Dear colleague,

Atoms that stick at first contact leave voids beneath them, and on a strip two columns wide you can calculate the resulting film density in closed form.

\textbf{Problem.} Model a tungsten film by cubic cells of assumed edge $a = 0.25$~nm, each empty or holding one atom of mass $M = 183.84$~amu. The strip is one cell deep and two columns wide, and periodic across its width, so each column has the other as neighbour on both sides. Atoms fall vertically, one at a time, onto an initially bare, flat substrate, choosing either column independently with probability $1/2$. Each stays in the first cell that shares a face with an occupied cell or the substrate. Find the stationary distribution of the height difference, the packing fraction and mass density of a thick film, and the mean thickness after $N = 120$ atoms.

\textbf{Solution.} Let $h_i$ be the height of the topmost atom of column $i$, counted in cells. An atom falling in column $i$, with neighbour $j$, changes it according to
\begin{equation}
h_i \to \max(h_i+1,\,h_j).
\end{equation}
Define the difference $m=|h_1-h_2|$ and the top $H=\max(h_1,h_2)$. At $m=0$, either choice gives $m=1$ and raises $H$ by one. At $m\ge1$, an atom in the higher column raises both $m$ and $H$ by one. An atom in the lower column sticks beside the top atom, resets $m$ to zero, leaves $H$ unchanged and buries $m-1$ empty cells.

The stationary probabilities $p_m$ therefore obey
\begin{equation}
p_0=\tfrac12(1-p_0),\qquad p_1=p_0,\qquad p_{m+1}=\tfrac12 p_m\quad(m\ge1),
\end{equation}
with the normalised solution
\begin{equation}
p_0=\tfrac13,\qquad p_m=\tfrac13\,2^{1-m}\quad(m\ge1).
\end{equation}
The mean advance of the top per atom, in cells, is
\begin{equation}
v=p_0+\tfrac12(1-p_0)=\tfrac23 .
\end{equation}
Each layer contains two cells, so the packing fraction is
\begin{equation}
\phi=\frac{1}{2v}=\frac34 .
\end{equation}
You can check this by counting voids. The mean number of empty cells buried per atom is
\begin{equation}
\tfrac12\sum_{m=1}^{\infty}(m-1)\,p_m=\tfrac13 ,
\end{equation}
so each atom accounts for $4/3$ cells, and the porosity is $1/4$.

To include the flat start, let $q_n$ be the probability that $m=0$ after $n$ atoms. The same rules give $q_{n+1}=(1-q_n)/2$ with $q_0=1$, hence
\begin{equation}
q_n=\tfrac13+\tfrac23\left(-\tfrac12\right)^n .
\end{equation}
The next atom raises the top by $(1+q_n)/2$ on average. Summing the geometric series gives
\begin{equation}
\langle H\rangle=\sum_{n=0}^{N-1}\frac{1+q_n}{2}
=\frac{2N}{3}+\frac29\left[1-\left(-\tfrac12\right)^N\right],
\end{equation}
so $N/(2\langle H\rangle)$ tends to $\phi$ as $N\to\infty$.

The plot below shows this approach from the flat start: the points are the exact values of $N/(2\langle H\rangle)$ for the first twenty atoms, and the curve is $3N\phi/(3N+1)$, which you obtain by dropping the term $(-\tfrac12)^N$. The exact values start at $1/2$ and fall alternately below and above the curve, but join it within a few atoms. What remains is a slow rise towards $\phi=3/4$, with a relative deficit of $1/(3N+1)$.

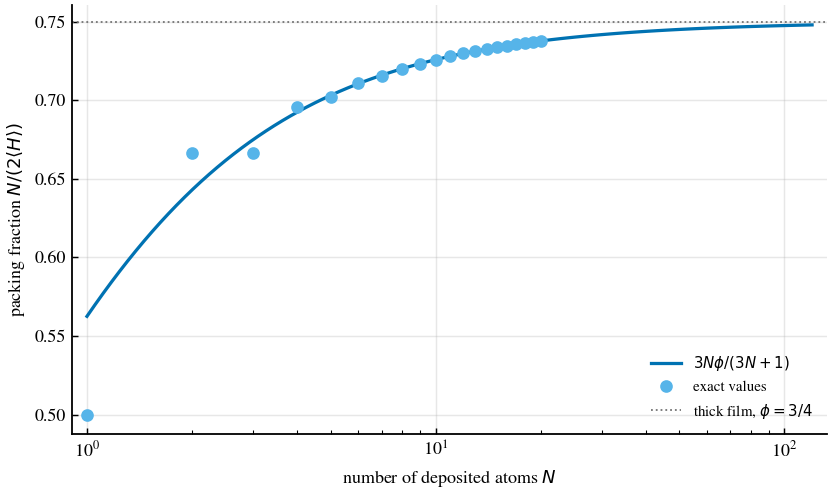

With every cell filled, the mass density would be
\begin{equation}
\rho_0=\frac{M}{a^3}
= 183.84\ \mathrm{amu}\,/\,(0.25\ \mathrm{nm})^3
= 19.54\ \mathrm{g\,cm^{-3}} .
\end{equation}
The thick film has
\begin{equation}
\rho=\phi\rho_0=\frac{3M}{4a^3}
= 14.65\ \mathrm{g\,cm^{-3}} .
\end{equation}
After $120$ atoms, $\langle H\rangle = 80.22$ cells, and the mean thickness measured to the top is
\begin{equation}
d=a\langle H\rangle = 20.06\ \mathrm{nm}.
\end{equation}
If you divide the deposited mass by this thickness and the substrate area $2a^2$, you obtain $NM/(2a^2d) = 14.61\ \mathrm{g\,cm^{-3}}$, which is $0.28$\,\% below the thick-film value. These densities belong to the model, with its two columns, vertical incidence, immobile atoms and assumed cell edge.